# The Lindhard function, its two long-wavelength limits and the Thomas–Fermi screening length

In a uniform electron gas, a weak potential wave with wave vector $\mathbf q$ and angular frequency $\omega$ drives a density wave with the same $\mathbf q$ and $\omega$. For independent electrons, the ratio of the density amplitude to the potential amplitude is the Lindhard function $\chi_0(q,\omega)$. Its limit at $q=\omega=0$ depends on the direction from which that point is approached, and the static direction fixes the Thomas–Fermi screening length.

## 1. Premises and conventions

1. **Electrons.** The electrons are independent spin-1/2 fermions of mass $m$ in three dimensions, with energies $E_{\mathbf k}=\hbar^2k^2/(2m)$. They suffer no collisions. The orbitals are plane waves $e^{i\mathbf k\cdot\mathbf r}/\sqrt\Omega$ in a periodic box of volume $\Omega$.
2. **Initial state.** The temperature is zero. The occupation $f_{\mathbf k}$ of each spin state is 1 for $k<k_F$ and 0 for $k>k_F$, where $k_F$ is the Fermi wave number.
3. **Perturbation.** A spin-independent potential energy $U(\mathbf r,t)$ acts on each electron and is treated to first order. It is switched on from the remote past:

$$U(\mathbf r,t)=U_q\,e^{i(\mathbf q\cdot\mathbf r-\tilde\omega t)}+\text{c.c.},\qquad \tilde\omega=\omega+i\eta,\qquad \eta>0 .$$

4. **Order of operations.** We take $q>0$ and $\omega\ge0$. First $\Omega\to\infty$, then $\eta\to0^+$. Limits in $q$ and $\omega$ come afterwards.

Here c.c. means the complex conjugate. Units are SI and the electron charge is $-e$, so an electrostatic potential $\phi$ gives $U=-e\phi$. The induced density is written in the same form as $U$, with amplitude $\delta n_q$, and the response function is defined by

$$\delta n_q=\chi_0(q,\omega)\,U_q . \tag{1}$$

With this convention, a negative real $\chi_0$ means that electrons gather where their potential energy is low.

## 2. The unperturbed gas

For large $\Omega$, the sum $\Omega^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$. Counting two spin states for each wave vector in the Fermi sphere gives the density $n$. We also define the Fermi energy and the Fermi velocity:

$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad v_F=\frac{\hbar k_F}{m}.$$

The density of states at the Fermi level, per unit volume and energy and for both spins together, is $N(0)=dn/dE_F$. The argument 0 denotes energy measured from the Fermi level. Since $n\propto E_F^{3/2}$,

$$N(0)=\frac{3n}{2E_F}=\frac{3n}{mv_F^2}=\frac{mk_F}{\pi^2\hbar^2}. \tag{2}$$

## 3. First-order response

For one spin direction, independent electrons are described by a one-particle density operator $\rho$ that obeys the von Neumann equation

$$i\hbar\,\frac{\partial\rho}{\partial t}=[H_0+U,\rho].$$

The kinetic energy $H_0$ and the unperturbed operator $\rho_0$ are both diagonal in plane waves, with diagonal elements $E_{\mathbf k}$ and $f_{\mathbf k}$, so they commute. Write $\rho=\rho_0+\delta\rho$. The term $[U,\delta\rho]$ is of second order and is dropped by premise 3, which leaves

$$i\hbar\,\frac{\partial\,\delta\rho}{\partial t}=[H_0,\delta\rho]+[U,\rho_0].$$

This equation is linear, so we can follow the first term of $U$ and add the complex conjugate at the end. That term takes the plane wave $\mathbf k$ into $\mathbf k+\mathbf q$, with matrix element $U_qe^{-i\tilde\omega t}$. The solution that vanishes in the remote past has the same time dependence. Taking the matrix element between $\mathbf k+\mathbf q$ and $\mathbf k$ and cancelling $e^{-i\tilde\omega t}$ gives

$$\hbar\tilde\omega\,\delta\rho_{\mathbf k+\mathbf q,\mathbf k}=\Delta_{\mathbf k}\,\delta\rho_{\mathbf k+\mathbf q,\mathbf k}+(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\,U_q ,$$

where $\Delta_{\mathbf k}=E_{\mathbf k+\mathbf q}-E_{\mathbf k}$ is the energy of the transition. Hence

$$\delta\rho_{\mathbf k+\mathbf q,\mathbf k}=\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\tilde\omega-\Delta_{\mathbf k}}\,U_q .$$

The density is $2\langle\mathbf r|\rho|\mathbf r\rangle$, with the factor 2 for spin. Each element $\delta\rho_{\mathbf k+\mathbf q,\mathbf k}$ enters it multiplied by $e^{i\mathbf q\cdot\mathbf r}/\Omega$. Summing over $\mathbf k$ and comparing with Eq. (1),

$$\chi_0(q,\omega)=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\tilde\omega-\Delta_{\mathbf k}} . \tag{3}$$

The numerator vanishes when both states are full or both are empty. The response is therefore built from pairs of one occupied and one empty state.

## 4. Doing the integral

### Reduction to one Fermi sphere

In the part of Eq. (3) that contains $f_{\mathbf k+\mathbf q}$, substitute $\mathbf k\to-\mathbf k-\mathbf q$. Occupations and energies are even in the wave vector, so $f_{\mathbf k+\mathbf q}$ becomes $f_{\mathbf k}$ and $\Delta_{\mathbf k}$ becomes $-\Delta_{\mathbf k}$. Both parts now run over the same sphere:

$$\chi_0=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\left[\frac{1}{\hbar\tilde\omega-\Delta_{\mathbf k}}-\frac{1}{\hbar\tilde\omega+\Delta_{\mathbf k}}\right].$$

Let $k_\parallel$ be the component of $\mathbf k$ along $\mathbf q$, and define the dimensionless variables

$$x=\frac{q}{2k_F},\qquad s=\frac{\omega}{qv_F},\qquad u=\frac{k_\parallel}{k_F},$$

together with $\tilde s=\tilde\omega/(qv_F)$. The transition energy is then

$$\Delta_{\mathbf k}=\frac{\hbar^2}{2m}\left(2k_\parallel q+q^2\right)=\hbar qv_F\,(u+x).$$

It is constant on planes perpendicular to $\mathbf q$, so we cut the sphere into slices along those planes. The slice at $u$ has area $\pi k_F^2(1-u^2)$ and thickness $k_F\,du$. By Eq. (2), the constants in front of the integral combine to

$$\frac{2}{(2\pi)^3}\,\frac{\pi k_F^3}{\hbar qv_F}=\frac{mk_F^2}{4\pi^2\hbar^2q}=\frac{N(0)}{8x}.$$

One integration remains:

$$\chi_0=\frac{N(0)}{8x}\int_{-1}^{1}(1-u^2)\left[\frac{1}{\tilde s-x-u}-\frac{1}{\tilde s+x+u}\right]du . \tag{4}$$

### The closed form

For $w$ in the upper half of the complex plane, define

$$G(w)=\int_{-1}^{1}\frac{1-u^2}{w-u}\,du .$$

Split the numerator as $1-u^2=(w-u)(w+u)+(1-w^2)$. The first piece leaves the integral of $w+u$, which is $2w$. The second piece gives logarithms, taken on the principal branch:

$$G(w)=2w+(1-w^2)\left[\ln(w+1)-\ln(w-1)\right].$$

The limit $\eta\to0^+$ brings $w$ to the real axis from above. For $|w|<1$, the logarithm $\ln(w-1)$ acquires the imaginary part $+\pi$ while $\ln(w+1)$ is real. For $w>1$ both are real, and for $w<-1$ their imaginary parts cancel. On the real axis, therefore,

$$G(w)=2w+(1-w^2)\ln\left|\frac{1+w}{1-w}\right|-i\pi(1-w^2)\,\Theta(1-|w|), \tag{5}$$

where $\Theta$ is the unit step function. The real part is odd in $w$ and the imaginary part is even. The function is continuous at $w=\pm1$, because the factor $1-w^2$ goes to zero faster than the logarithm diverges.

The first term of the integral in Eq. (4) is $G(\tilde s-x)$. After the substitution $u\to-u$, the second is $-G(\tilde s+x)$. The Lindhard function is thus

$$\chi_0(q,\omega)=-\frac{N(0)}{8x}\left[G(s+x)-G(s-x)\right]. \tag{6}$$

## 5. The static Lindhard function

Because $G$ is continuous, the limit $\omega\to0$ at fixed $q$ is obtained by setting $s=0$ in Eq. (6). In $G(x)-G(-x)$ the even imaginary parts cancel and the odd real parts add. The result is

$$\boxed{\chi_0(q,0)=-N(0)\,L(x),\qquad L(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|} \tag{7}$$

To find the shape of $L$ for $x<1$, insert the series

$$\ln\frac{1+x}{1-x}=2\sum_{j=0}^{\infty}\frac{x^{2j+1}}{2j+1}.$$

The constant terms in $L$ add to 1. For $j\ge1$, the coefficient of $x^{2j}$ is half of $1/(2j+1)-1/(2j-1)$, so

$$L(x)=1-\sum_{j=1}^{\infty}\frac{x^{2j}}{4j^2-1}=1-\frac{x^2}{3}-\frac{x^4}{15}-\cdots . \tag{8}$$

Every term of the sum is positive, and the coefficients add up to 1/2 because their sum telescopes. Keeping the first term gives a lower bound on $1-L$, and replacing each $x^{2j}$ by $x^2$ gives an upper bound:

$$\frac{x^2}{3}\le 1-L(x)\le\frac{x^2}{2}\qquad(0<x\le1). \tag{9}$$

For $x>1$, replace $x$ by $1/x$ in Eq. (7). The logarithm is unchanged and its prefactor changes sign, so $L(x)+L(1/x)=1$. Together with Eq. (8), this shows that $L$ falls monotonically from 1 at $x=0$, passes through 1/2 at $x=1$, and approaches zero as $1/(3x^2)$. The static response is negative at every $q$, and it weakens as the wavelength shortens.

Differentiating Eq. (7) gives

$$L'(x)=\frac{1}{2x}-\frac{1+x^2}{4x^2}\ln\left|\frac{1+x}{1-x}\right| ,$$

which diverges logarithmically at $x=1$. This point is $q=2k_F$, the diameter of the Fermi sphere. It is the largest wave vector that connects two states on the Fermi surface, and so the largest at which a transition can cost zero energy.

## 6. Small wave number and small frequency

### Approach along a straight line

Let $q$ and $\omega$ go to zero together, with their ratio held fixed. Then $x\to0$ at fixed $s$. For $s\ne1$, the difference in Eq. (6) behaves as $2x\,G'(s)$, so $\chi_0\to-N(0)\,G'(s)/4$. The derivative of the logarithm in Eq. (5) is $2/(1-w^2)$, which cancels its prefactor. We obtain

$$\chi_0\to-N(0)\,\Phi(s),\qquad \Phi(s)=1-\frac s2\ln\left|\frac{1+s}{1-s}\right|+\frac{i\pi s}{2}\,\Theta(1-s). \tag{10}$$

The limit depends on $s$, however small $q$ and $\omega$ become. Each straight line $\omega=s\,v_Fq$ into the origin has its own limiting value, so $\chi_0$ has no single limit there.

The parameter $s$ is the phase velocity $\omega/q$ of the potential divided by $v_F$. For $x\to0$, the first denominator in Eq. (4) vanishes at $u=s$, where the electron velocity along $\mathbf q$ equals the phase velocity. The Fermi sphere contains such electrons when $s<1$, and they produce the imaginary part of $\Phi$.

Expanding the logarithm in powers of $s$ or of $1/s$ gives

$$\Phi(s)=1+\frac{i\pi s}{2}-s^2+\cdots\qquad(s<1),$$

$$\Phi(s)=-\frac{1}{3s^2}-\frac{1}{5s^4}-\cdots\qquad(s>1).$$

Thus $\chi_0$ tends to $-N(0)$ for $s\to0$. For $s\to\infty$ it behaves as $N(0)/(3s^2)$, which by Eq. (2) equals $nq^2/(m\omega^2)$.

### Approach at fixed frequency

Equation (10) was derived at fixed $s$, whereas $q\to0$ at fixed $\omega$ sends $s$ to infinity at the same time as $x$ goes to zero. For this path we return to Eq. (4). When $s>1+x$, no denominator vanishes, so we can set $\eta=0$ and combine the two fractions:

$$\chi_0=\frac{N(0)}{4x}\int_{-1}^{1}\frac{(1-u^2)(u+x)}{s^2-(u+x)^2}\,du .$$

Since $|u+x|<s$, the geometric series in $(u+x)^2/s^2$ converges uniformly and can be integrated term by term. Odd powers of $u$ integrate to zero, and the first two integrals are

$$\int_{-1}^{1}(1-u^2)(u+x)\,du=\frac{4x}{3},\qquad \int_{-1}^{1}(1-u^2)(u+x)^3\,du=\frac{4x}{5}+\frac{4x^3}{3}.$$

For bounded $x$ and large $s$, this gives

$$\chi_0=\frac{nq^2}{m\omega^2}\left[1+\frac{3/5+x^2}{s^2}+O(s^{-4})\right]. \tag{11}$$

The response is now positive, and it vanishes as $q^2$ at any fixed $\omega>0$. Equations (7), (8) and (11) show that the two limits do not commute:

$$\boxed{\lim_{q\to0}\,\lim_{\omega\to0}\chi_0=-N(0),\qquad \lim_{\omega\to0}\,\lim_{q\to0}\chi_0=0} \tag{12}$$

### What the two limits describe

An electron at the Fermi velocity needs a time $1/(qv_F)$ to cover the distance $1/q$ over which the potential varies. The potential changes in a time $1/\omega$. The ratio of the first time to the second is $s$.

For $s\to0$, the result is that of local equilibrium. Fill the states at each point up to a common Fermi level. The largest kinetic energy at that point is $E_F-U$, and to first order the density changes by $-(dn/dE_F)\,U=-N(0)\,U$. This reproduces the first limit in Eq. (12).

For $s\to\infty$, the result is that of inertia. Let $v_d$ be the amplitude of the drift velocity along $\mathbf q$. Newton's law with the force $-\nabla U$ reads $-i\omega m v_d=-iqU_q$, and the linearised continuity equation reads $-i\omega\,\delta n_q+iqnv_d=0$. Eliminating $v_d$ gives $\delta n_q=nq^2U_q/(m\omega^2)$, the leading term of Eq. (11).

## 7. From response to screening

Screening involves the Coulomb interaction, for which we add two premises.

5. **Background.** A rigid, uniform, unpolarisable positive charge neutralises the unperturbed gas.
6. **Self-consistent field.** As in the Kohn–Sham form of time-dependent density functional theory, the electrons respond as independent particles to an effective potential. This is the sum of the external potential, the induced electrostatic (Hartree) potential and the induced exchange-correlation potential. We set the last of these to zero, which defines the random-phase approximation.

The induced charge density is $-e\,\delta n_q$. By Poisson's equation it creates the electrostatic potential $-e\,\delta n_q/(\varepsilon_0q^2)$, and multiplication by $-e$ gives the potential energy. The effective potential therefore satisfies

$$U_q=U_q^{\rm ext}+\frac{e^2}{\varepsilon_0q^2}\,\delta n_q .$$

Inserting Eq. (1) and solving for $U_q$ gives $U_q=U_q^{\rm ext}/\varepsilon_r$, with the relative dielectric function

$$\varepsilon_r(q,\omega)=1-\frac{e^2}{\varepsilon_0q^2}\,\chi_0(q,\omega).$$

At zero frequency, Eq. (7) turns this into

$$\varepsilon_r(q,0)=1+\frac{k_{\rm TF}^2}{q^2}\,L(x),\qquad k_{\rm TF}^2=\frac{e^2N(0)}{\varepsilon_0}, \tag{13}$$

which defines the Thomas–Fermi wave number $k_{\rm TF}$. For $q\to0$ at fixed frequency, Eq. (11) gives instead

$$\varepsilon_r(0,\omega)=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}=\frac{k_{\rm TF}^2v_F^2}{3}, \tag{14}$$

which defines the plasma frequency $\omega_p$. Near the origin of the $(q,\omega)$ plane, $\varepsilon_r$ thus tends to $+\infty$ along the static axis and to $-\infty$ along the frequency axis. The screening of a charge at rest is governed by Eq. (13).

### A sheet of fixed charge

Place a weak sheet of fixed charge, $\sigma$ per unit area, in the plane $z=0$ inside the gas. Its bare potential has the Fourier transform $\sigma/(\varepsilon_0q^2)$, where $q$ now runs over both signs along $z$. Dividing by Eq. (13) and transforming back,

$$\phi(z)=\frac{\sigma}{\varepsilon_0}\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{e^{iqz}}{q^2+k_{\rm TF}^2\,L(|q|/2k_F)} . \tag{15}$$

The induced charge has the transform $\sigma(1/\varepsilon_r-1)$, which tends to $-\sigma$ as $q\to0$. In total, the electrons cancel the charge of the sheet.

The Thomas–Fermi approximation replaces $L$ by its long-wavelength value 1. Equation (9) bounds the error of this replacement for $q\le2k_F$. The integrand then has simple poles at $q=\pm ik_{\rm TF}$. Closing the contour in the upper half-plane for $z>0$, and in the lower one for $z<0$, gives

$$\phi_{\rm TF}(z)=\frac{\sigma\lambda_{\rm TF}}{2\varepsilon_0}\,e^{-|z|/\lambda_{\rm TF}},\qquad \lambda_{\rm TF}=\frac{1}{k_{\rm TF}}=\sqrt{\frac{\varepsilon_0}{e^2N(0)}} . \tag{16}$$

The decay length $\lambda_{\rm TF}$ is the Thomas–Fermi screening length. Since $N(0)\propto n^{1/3}$, it scales as $n^{-1/6}$ at fixed mass.

To measure the effect of setting $L=1$, compare the two potentials at the sheet. With $x_T=k_{\rm TF}/(2k_F)$, Eqs. (15) and (16) give

$$\frac{\phi(0)}{\phi_{\rm TF}(0)}=\frac{2x_T}{\pi}\int_0^\infty\frac{dx}{x^2+x_T^2L(x)} . \tag{17}$$

This ratio would be 1 for $L=1$. Because $0<L<1$ for $x>0$, it exceeds 1: the Thomas–Fermi approximation underestimates the magnitude of the potential at the sheet.

Equations (7) and (10) to (12) hold under premises 1 to 4. Equations (13) to (15) require premises 5 and 6 as well, and Eq. (16) adds the replacement $L=1$.

## 8. Numerical illustration: a model metal line

To represent a copper interconnect, take a model metal line that obeys premises 1 to 6 and is treated as an unbounded gas. We assume the free-electron mass and an electron density of 8 × 10²² cm⁻³. All results below belong to this model and are not measured properties of copper.

| Quantity | Value in the model |
|---|---|
| Fermi wave number $k_F$ | 13.3 nm⁻¹ |
| Fermi energy $E_F$ | 6.77 eV |
| Fermi velocity $v_F$ | 1.54 × 10⁶ m/s |
| Density of states $N(0)$, Eq. (2) | 1.77 × 10²² eV⁻¹ cm⁻³ |
| Plasma energy $\hbar\omega_p$, Eq. (14) | 10.5 eV |
| Thomas–Fermi wave number $k_{\rm TF}$, Eq. (13) | 17.9 nm⁻¹ |
| Screening length $\lambda_{\rm TF}$, Eq. (16) | 0.0558 nm |

**Which limit applies.** Consider a potential with a spatial period of 20 nm, for which $x$ = 0.0118. The boundary $s=1$ lies at a frequency $\omega/2\pi$ of 77.2 THz. Equation (6) gives the following response on the two sides of that boundary.

| $\omega/2\pi$ (THz) | $s$ | $\mathrm{Re}\,\chi_0/N(0)$ | $\mathrm{Im}\,\chi_0/N(0)$ |
|---|---|---|---|
| 0.1 | 0.00130 | −0.99995 | −0.00204 |
| 40 | 0.518 | −0.702 | −0.814 |
| 200 | 2.59 | 0.0546 | 0 |
| 1000 | 13.0 | 0.00199 | 0 |

In the first row, $\chi_0$ is within one percent of the static limit $-N(0)$. In the last row it is within one percent of the inertial form $nq^2/(m\omega^2)$, which equals 0.00198 times $N(0)$. At one and the same wavelength, the real part of the response changes sign between the two regimes.

Equation (6) also gives the whole passage between the two regimes, plotted here against $s$ for a shorter period of 2.0 nm ($x$ = 0.118), which widens the region $1-x<s<1+x$ enough to show its shape. The real part starts close to the static limit $-N(0)$, changes sign, peaks near $s=1$ and then falls towards zero in the inertial regime. The imaginary part grows in magnitude in proportion to $s$ up to $s=1-x$ and vanishes beyond $s=1+x$, where no transition can absorb the energy $\hbar\omega$.

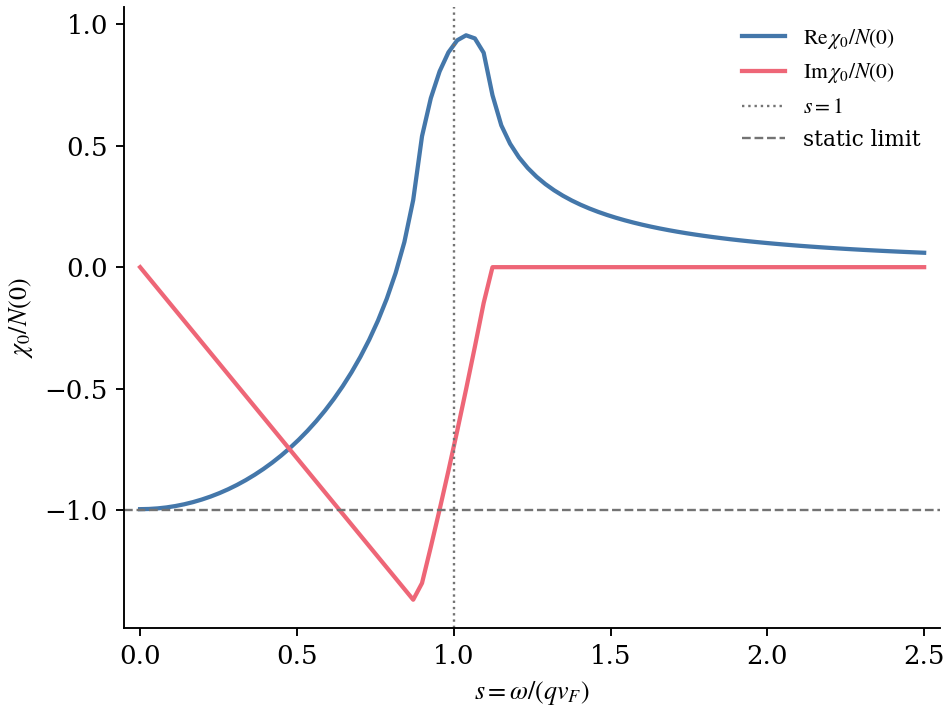

**Static screening.** Insert a fixed positive sheet with 10¹³ elementary charges per cm². Equation (16) gives a potential of 50.5 mV at the sheet. The corresponding density increase, $N(0)\,e\,\phi_{\rm TF}(0)$, is 1.1 percent of $n$.

The wave number $k_{\rm TF}$ corresponds to $x_T$ = 0.672, where the static Lindhard factor is $L(x_T)$ = 0.832. Numerical integration of Eq. (17) with the full $L(x)$ raises the potential at the sheet by 6.7 percent, to 53.9 mV. In the Thomas–Fermi approximation, the potential in the model line falls to one tenth of its peak at a distance $\lambda_{\rm TF}\ln10$ = 0.129 nm from the sheet, and the screening length is $\lambda_{\rm TF}$ = **0.0558 nm**.